# Superparticle collisions from one Coulomb pair

**Model.** I take a classical three-dimensional electron gas of density $n$ and parabolic mass $m$, on a fixed neutralising background in a medium of permittivity $\varepsilon$ (SI units). I replace it by point superparticles of charge $-We$, mass $Wm$ and density $n/W$, keeping the velocities. One test particle moves at speed $u$ through targets at rest. I count its encounters as independent two-body events, with impact parameters $b$ up to a cutoff $B$.

**Plasma frequency.** Displacing a slab of the gas rigidly by $x$ produces the restoring field $(n/W)(We)x/\varepsilon$. Hence

$$Wm\,\ddot x=-We\,\frac{ne}{\varepsilon}\,x,\qquad \omega_p^2=\frac{ne^2}{\varepsilon m},$$

and $W$ cancels. I choose $B=u/\omega_p$, which is then also independent of $W$.

**One pair.** The reduced mass is $Wm/2$ and the potential energy is $W^2e^2/(4\pi\varepsilon r)$. Rutherford's law gives the centre-of-mass deflection $\theta$:

$$\tan\frac\theta2=\frac{b_W}{b},\qquad b_W=\frac{W^2e^2}{4\pi\varepsilon\,(Wm/2)\,u^2}=Wb_1,\qquad b_1=\frac{e^2}{2\pi\varepsilon mu^2}.$$

Since the masses are equal, the test particle loses the forward velocity

$$-\Delta v_\parallel=\frac u2(1-\cos\theta)=u\,\frac{b_W^2}{b^2+b_W^2}.$$

The target gains the lost momentum, so these encounters relax the test particle's momentum and conserve that of the gas.

**Rate.** I define $\nu_W$ by $d\langle v_\parallel\rangle/dt=-\nu_Wu$ and sum over the flux of targets:

$$\nu_W=\frac nW\,u\int_0^B\frac{b_W^2}{b^2+b_W^2}\,2\pi b\,db=W\nu_0L_W,$$

$$\nu_0=2\pi nub_1^2,\qquad L_W=\frac12\ln\!\left(1+\frac{B^2}{W^2b_1^2}\right).$$

The squared collision length supplies $W^2$ and the target density $1/W$. Thus $\nu_W/L_W$ is proportional to $W$, at any deflection angle in this model.

**Numbers.** For a model GaN access region I assume $n=$ 10¹⁷ cm⁻³ and $m=$ 0.2 $m_e$. I treat the permittivity as isotropic, with $\varepsilon/\varepsilon_0=$ 10.4, the compiled static value along $c$ (Ioffe Institute). At an energy per represented electron $mu^2/2=$ 0.2 eV, the model gives $\omega_p=$ 1.24 × 10¹³ s⁻¹, $B=$ 47.9 nm and $\nu_0=$ 0.179 ps⁻¹.

| $W$ | $b_W$ (nm) | $L_W$ | $\nu_W$ (ps⁻¹) | $\nu_W/\nu_1$ |
|---|---|---|---|---|
| 1 | 0.692 | 4.24 | 0.757 | 1 |
| 3 | 2.08 | 3.14 | 1.68 | 2.22 |
| 10 | 6.92 | 1.95 | 3.47 | 4.59 |
| 100 | 69.2 | 0.196 | 3.50 | 4.62 |

The enhancement $WL_W/L_1$ is below $W$ for $W>1$, because $L_W$ decreases with $W$. In the last row $b_W>B$, so every counted encounter has $\theta>\pi/2$. For $Wb_1\gg B$, expanding the logarithm gives $\nu_W\to\pi nuB^2/W$.

The decrease of $L_W$ competes with the prefactor $W$, as the plot of $\nu_W/\nu_1$ against $W$ shows for the same gas at $mu^2/2=$ 0.2 eV. The enhancement falls increasingly below $W$ and passes through a maximum before $b_W$ reaches the cutoff at $W=B/b_1=$ 69. Beyond that it approaches the $1/W$ limit.

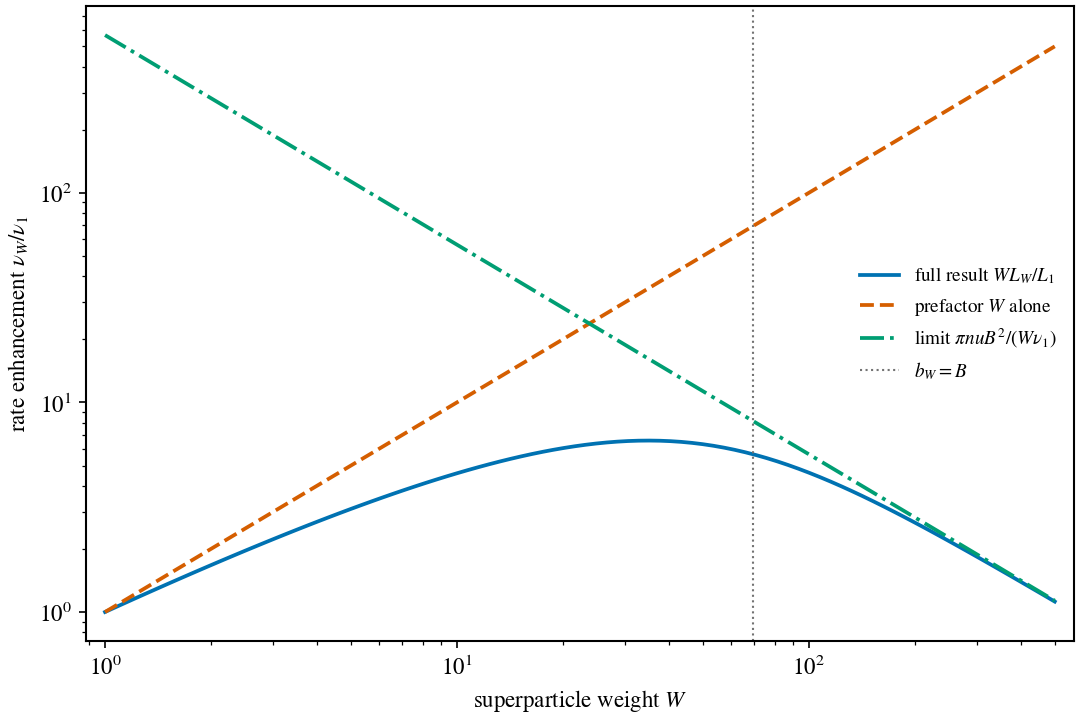

**Comparison with the general statement.** At fixed charge-to-mass ratio, charge density and velocity distribution, the small-angle relaxation rate is multiplied by $W$ apart from the Coulomb logarithm, while $\omega_p$ is unchanged. To isolate small angles I keep $b_{\min}<b<B$ with $b_{\min}\gg b_W$. Then $\theta\simeq2b_W/b$, and the integral becomes

$$\nu_W\simeq W\nu_0\ln\frac{B}{b_{\min}},$$

which is the stated scaling. Over the full range of $b$, the logarithm becomes $L_W\simeq L_1-\ln W$ for $Wb_1\ll B$.

For moving targets with a normalised velocity distribution $f(\mathbf v')$, I apply the pair result at each relative velocity $\mathbf u=\mathbf v-\mathbf v'$:

$$\frac{d\langle\mathbf v\rangle}{dt}=-W\int f(\mathbf v')\,\nu_0(u)\,L_W(u)\,\mathbf u\,d^3v'.$$

With $f$ kept, $W$ enters through the prefactor and through $L_W$, as it does for the single pair.